# Threshold spread after cross-temperature read compensation: what if the shift is not linear in temperature?

## Question

A charge-trap cell in a three-dimensional array is written at temperature $T_w$ and read at $T_r=T_w+\Delta$. If the threshold of cell $i$ shifts by $a_i\Delta$, moving the read references by $\langle a\rangle\Delta$ removes the common shift and leaves the variance

$$s_{\rm lin}^2=s_0^2+2\rho\,s_0s_a\,\Delta+s_a^2\Delta^2. \tag{1}$$

Here $s_0$ is the standard deviation of the initial thresholds, $s_a$ is that of the temperature coefficients, and $\rho$ is their correlation coefficient.

I want to apply (1) to three-bit cells whose channels consist of many small grains, with the current crossing the grain boundaries by thermal activation. Why should the threshold then be a straight line in temperature? Where does the derivation use linearity, what is the first correction without it, and how large is that correction?

## Answer

Linearity enters when each cell's threshold curve is replaced by its tangent at $T_w$. The first correction is of order $\Delta^2$ if the initial threshold is correlated with the curvature of that curve. If writing makes the initial threshold independent of the channel, it is of order $\Delta^3$. I derive both cases and then evaluate them for a model channel.

### 1. Where linearity enters

Averages $\langle\cdot\rangle$ run over the cells that hold the same level, with $\operatorname{Cov}(u,v)=\langle uv\rangle-\langle u\rangle\langle v\rangle$ and $\operatorname{Var}(u)=\operatorname{Cov}(u,u)$. Positive $\Delta$ means that the read is hotter than the write. Both temperatures are taken as known, the stored charge stays fixed between writing and reading, and the read adds no noise.

Let $V_i(T)$ be the threshold of cell $i$, let $V_{0i}=V_i(T_w)$, and call the shift $h_i=V_i(T_r)-V_{0i}$. Subtracting the same offset from every cell changes the mean and leaves the variance alone. Whatever the offset, the variance at the read is therefore

$$s^2=s_0^2+2\operatorname{Cov}(V_0,h)+\operatorname{Var}(h). \tag{2}$$

No form of $h_i$ has been assumed so far. Now put $h_i=a_i\Delta$, with $a_i=dV_i/dT$ at $T_w$. Then $\operatorname{Var}(h)=s_a^2\Delta^2$ and $\operatorname{Cov}(V_0,h)=\rho s_0s_a\Delta$, and (2) becomes (1). The same substitution is used a second time in choosing the offset, because the level is recentred by subtracting $\langle h\rangle$, and this has been replaced by $\langle a\rangle\Delta$.

Dropping linearity thus affects both the width of a level and its position.

### 2. The first correction

Take $V_i(T)$ to be smooth, with second and third derivatives $b_i$ and $c_i$ at $T_w$:

$$h_i=a_i\Delta+\tfrac12b_i\Delta^2+\tfrac16c_i\Delta^3+O(\Delta^4).$$

Covariance is linear in each argument, so through third order

$$2\operatorname{Cov}(V_0,h)=2\rho s_0s_a\Delta+\operatorname{Cov}(V_0,b)\Delta^2+\tfrac13\operatorname{Cov}(V_0,c)\Delta^3,$$

$$\operatorname{Var}(h)=s_a^2\Delta^2+\operatorname{Cov}(a,b)\Delta^3.$$

Inserting these in (2) and subtracting (1) gives

$$s^2-s_{\rm lin}^2=\operatorname{Cov}(V_0,b)\Delta^2+\left[\operatorname{Cov}(a,b)+\tfrac13\operatorname{Cov}(V_0,c)\right]\Delta^3+O(\Delta^4). \tag{3}$$

**Initial threshold correlated with curvature.** The leading term of (3) has the same order as the term $s_a^2\Delta^2$ that (1) keeps. For $s_a\neq0$,

$$s^2=s_0^2+2\rho s_0s_a\Delta+(1+\kappa)\,s_a^2\Delta^2+O(\Delta^3),\qquad \kappa=\frac{\operatorname{Cov}(V_0,b)}{s_a^2}. \tag{4}$$

Since $\kappa$ does not contain $\Delta$, a smaller temperature difference does not reduce the omitted term relative to $s_a^2\Delta^2$.

**Initial threshold independent of the shift.** Every covariance between $V_0$ and $a$, $b$ or $c$ vanishes, so $\rho=0$ and

$$s^2=s_0^2+s_a^2\Delta^2\left(1-\eta\,\frac{\Delta}{T_w}\right)+O(\Delta^4),\qquad \eta=-\frac{T_w\operatorname{Cov}(a,b)}{s_a^2}. \tag{5}$$

A curvature shared by all cells drops out of these covariances. It appears in the position of the level, which misses the shifted references by

$$\langle h\rangle-\langle a\rangle\Delta=\tfrac12\langle b\rangle\Delta^2+O(\Delta^3). \tag{6}$$

### 3. A channel that supplies the curvature

Model the channel under one gate as $N$ grain boundaries in series, each an ohmic resistance

$$R_j=R_0\exp\left[\frac{E_j-q(V_g-U)/n}{kT}\right].$$

Here $V_g$ is the gate voltage, $q$ the elementary charge, $k$ Boltzmann's constant, $n$ a slope factor and $E_j$ the extra barrier of boundary $j$. The voltage $U$ contains the effect of the stored charge and varies from cell to cell. The constants $R_0$ and $n$ are the same for all cells, and $R_0$, $n$, $U$ and $E_j$ are independent of temperature.

Assume that each $E_j$ is either $0$ or $E$, independently and with probability $1/2$. A channel is then described by its fraction $f=m/N$ of high barriers, and the average of any function of $f$ is the finite sum

$$\langle u\rangle=2^{-N}\sum_{m=0}^{N}\binom Nm\,u(m/N). \tag{7}$$

Define the threshold as the gate voltage at which the total resistance equals a fixed value $R_{\rm ref}$. With $x=E/kT$ and $Z=1-f+fe^x$, this condition reads $NR_0Z\,e^{-q(V-U)/nkT}=R_{\rm ref}$. Its solution is

$$V(T)=U+\frac{nkT}{q}\ln\frac{NR_0}{R_{\rm ref}}+G(f,T),\qquad G=\frac{nkT}{q}\ln Z. \tag{8}$$

The middle term is linear in $T$ and common to all cells, so the offset removes it. The remaining shift is $G(f,T_r)-G(f,T_w)$.

Let $w=fe^x/Z$ be the share of the resistance that lies in the high barriers. Using $dx/dT=-x/T$, $\partial\ln Z/\partial x=w$ and $\partial w/\partial x=w(1-w)$, and omitting the common part of the slope, we find

$$a=\frac{nk}{q}\,(\ln Z-xw),\qquad b=\frac{nk}{qT}\,x^2w(1-w), \tag{9}$$

both evaluated at $T_w$. A channel with a single kind of barrier has $w=0$ or $w=1$ and a straight threshold curve. A mixed channel has $b>0$: as the temperature falls, the resistance concentrates in the high barriers and the slope changes.

### 4. What writing does to the correlations

A three-bit cell has eight levels. I take seven of them to be written with cell-by-cell verification and the erased level to be reached without it.

**Verified levels.** Each write pulse raises the threshold by the same step $V_s$. The pulses stop when the threshold, sensed at $T_w$ by the read criterion, first reaches a verify level $V_v$. A cell that starts at $V_{\rm start}<V_v$ ends at

$$V_0=V_v+\left[(V_{\rm start}-V_v)\bmod V_s\right].$$

Assume that the starting value of $U$ is independent of $f$ and uniformly distributed modulo $V_s$. Adding $G(f,T_w)$ leaves such a distribution uniform. Hence $V_0$ is uniform over the same interval of width $V_s$ for every $f$, which makes it independent of $f$ and of the shift. Equation (5) applies, with $s_0=V_s/\sqrt{12}$.

**Erased level.** Assume that $U$ is independent of $f$ and has standard deviation $s_U$. By (8), the initial threshold now retains the grain term:

$$s_0^2=s_U^2+\operatorname{Var}(G),\qquad \rho s_0s_a=\operatorname{Cov}(G,a),\qquad \operatorname{Cov}(V_0,b)=\operatorname{Cov}(G,b),$$

with $G$ taken at $T_w$. Equation (4) applies.

### 5. The limit of fine grains

The fraction $f$ has mean $1/2$, variance $1/4N$, zero third central moment and a fourth central moment of order $N^{-2}$. Expanding two smooth functions about $f=1/2$ therefore gives

$$\operatorname{Cov}(u,v)=\frac{1}{4N}\,\frac{\partial u}{\partial f}\frac{\partial v}{\partial f}+O(N^{-2}).$$

Take large $N$ at fixed $y=E/2kT$. Derivatives with respect to $f$ and $T$ commute, so the $f$-derivatives of $G$, $a$ and $b$ are $g$, $g'$ and $g''$, where primes denote temperature derivatives and

$$g=\left.\frac{\partial G}{\partial f}\right|_{f=1/2}=\frac{2nkT}{q}\tanh y.$$

With the abbreviation $D=\tanh y-y\operatorname{sech}^2y$,

$$g'=\frac{2nk}{q}\,D,\qquad g''=-\frac{4nk}{qT}\,y^2\operatorname{sech}^2y\,\tanh y.$$

To leading order, $s_a^2=g'^2/4N$, $\operatorname{Cov}(a,b)=g'g''/4N$ and $\operatorname{Cov}(G,b)=gg''/4N$. Thus

$$s_a\simeq\frac{nk}{q}\frac{D}{\sqrt N},\qquad \eta_\infty=\frac{4y^2\tanh y}{\sinh2y-2y},\qquad \kappa_\infty=-\eta_\infty\frac{\tanh y}{D}. \tag{10}$$

**Finer grains reduce $s_a^2$ as $1/N$, but the relative corrections $\eta$ and $\kappa$ tend to nonzero limits.** The kept term and the correction come from the same fluctuation of $f$, and its variance cancels in their ratio.

Because $\sinh2y>2y$ for $y>0$, both $D$ and $\eta_\infty$ are positive and $\kappa_\infty$ is negative. At this order, (1) underestimates the variance of a verified level for a colder read and overestimates it for a hotter one.

The size of $\eta_\infty$ is set by the barrier. It tends to 3 as $y\to0$ and falls as $8y^2e^{-2y}$ for large $y$. In the latter limit $G\to nE/q+(nkT/q)\ln f$ for $f>0$, which is linear in temperature.

### 6. The size of the correction

Take the assumed model parameters $N$ = 10, $E$ = 0.1 eV, $n$ = 4, $V_s$ = 0.2 V and $s_U$ = 0.1 V. The cells are written at 330 K and read at 270 K or 390 K, so $y$ = 1.76 at the write temperature. All numbers below are results for this model.

Averaging (9) with the weights (7) gives $s_a$ = 0.0839 mV/K. The verified levels have $s_0$ = 57.7 mV and $\eta$ = 1.15. The erased level has $s_0$ = 108 mV, $\rho$ = 0.345 and $\kappa$ = −1.62.

For comparison, (10) gives $\eta_\infty$ = 0.876 and $\kappa_\infty$ = −1.11. The sums approach these limits: at $N$ = 80 they give $\eta$ = 0.902 and $\kappa$ = −1.15. The table uses the sums at $N$ = 10.

It lists the change of variance, $s^2-s_0^2$, in mV². "Corrected" means (5) for a verified level and (4) for the erased one. "Full" means (2) with the shift from (8), with no expansion in $\Delta$. The last column is the full standard deviation minus that of (1).

| Level | $\Delta$ (K) | Linear, (1) | Corrected | Full | $s-s_{\rm lin}$ (mV) |
|---|---|---|---|---|---|
| verified | −60 | 25.3 | 30.6 | 31.0 | 0.049 |
| verified | +60 | 25.3 | 20.0 | 20.5 | −0.042 |
| erased | −60 | -347.8 | -388.9 | -383.6 | −0.17 |
| erased | +60 | 398.4 | 357.3 | 353.9 | −0.20 |

In every row the first correction leaves less than a fifth of the error of (1).

The full error of (1), $s^2-s_{\rm lin}^2$, is compared with the first correction in the figure, as a function of $\Delta$ for $N$ = 10, $E$ = 0.1 eV, $n$ = 4 and $T_w$ = 330 K. For a verified level the error stays close to the cubic term $-\eta s_a^2\Delta^3/T_w$ and changes sign with $\Delta$. For the erased level it stays close to the parabola $\kappa s_a^2\Delta^2$ and is larger in magnitude, with (1) overestimating the variance for both colder and hotter reads.

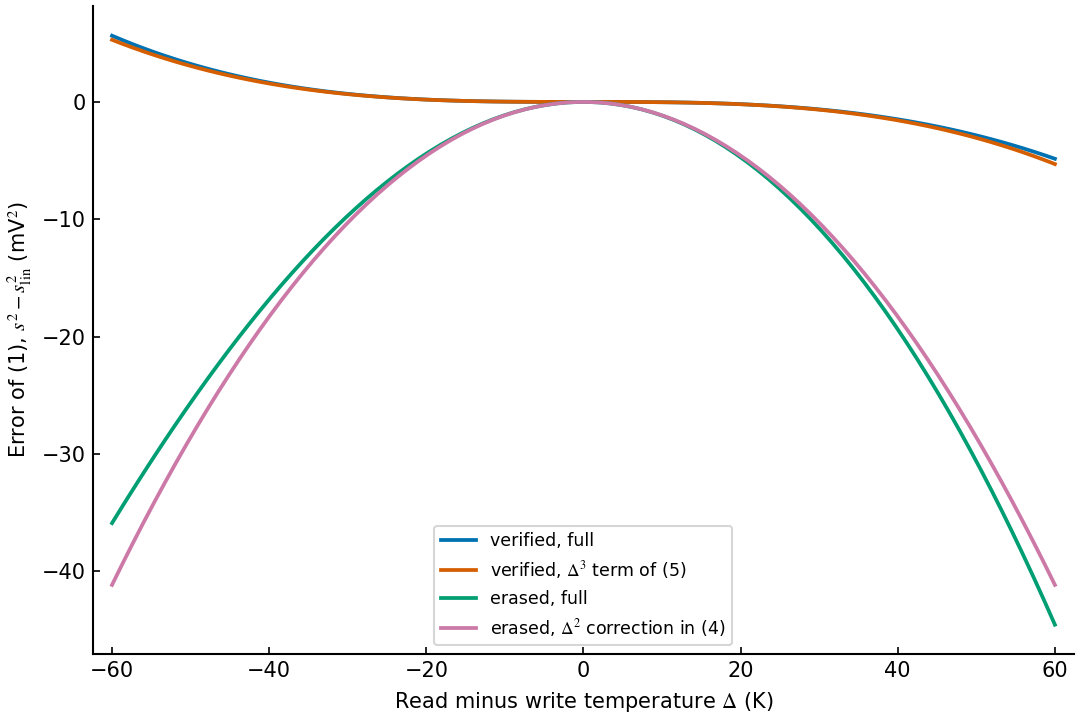

For the **verified levels**, the correction $\eta|\Delta|/T_w$ is 20.9 % of the temperature-induced variance. It is added for the cold read and subtracted for the hot one. The induced variance of (1) is itself 0.76 % of $s_0^2$.

For the **erased level**, $\kappa<-1$, so the coefficient of $\Delta^2$ has the opposite sign to the one in (1). The term linear in $\Delta$ is larger than the quadratic one, and this level narrows on cooling and widens on heating.

In all four rows the standard deviation from (1) is within one percent of the full value. The centring error (6) is 0.79 mV, toward higher threshold for either sign of $\Delta$, and it exceeds each of the four width errors. For these parameters, curvature displaces a level by more than it changes the level's standard deviation.

### 7. Absorbing the correction

Expand the shift about the mean temperature $T_m=(T_w+T_r)/2$. The even powers cancel between the two ends, leaving

$$h_i=V_i'(T_m)\,\Delta+O(\Delta^3).$$

If $a_i$ is defined as the slope at $T_m$, the offset $\langle a\rangle\Delta$ therefore has no error of order $\Delta^2$, and the term $\operatorname{Cov}(V_0,b)\Delta^2$ is absorbed into the correlation term of (1). For a verified level,

$$s^2=s_0^2+s_a^2(T_m)\,\Delta^2+O(\Delta^4).$$

For the cold read this gives an induced variance of 31.0 mV², against the full 31.0 mV². With fixed stored charge and smooth threshold curves, the first correction is thus included by keeping the form of (1) and evaluating $\langle a\rangle$, $s_a$ and $\rho$ from the slopes midway between the write and read temperatures.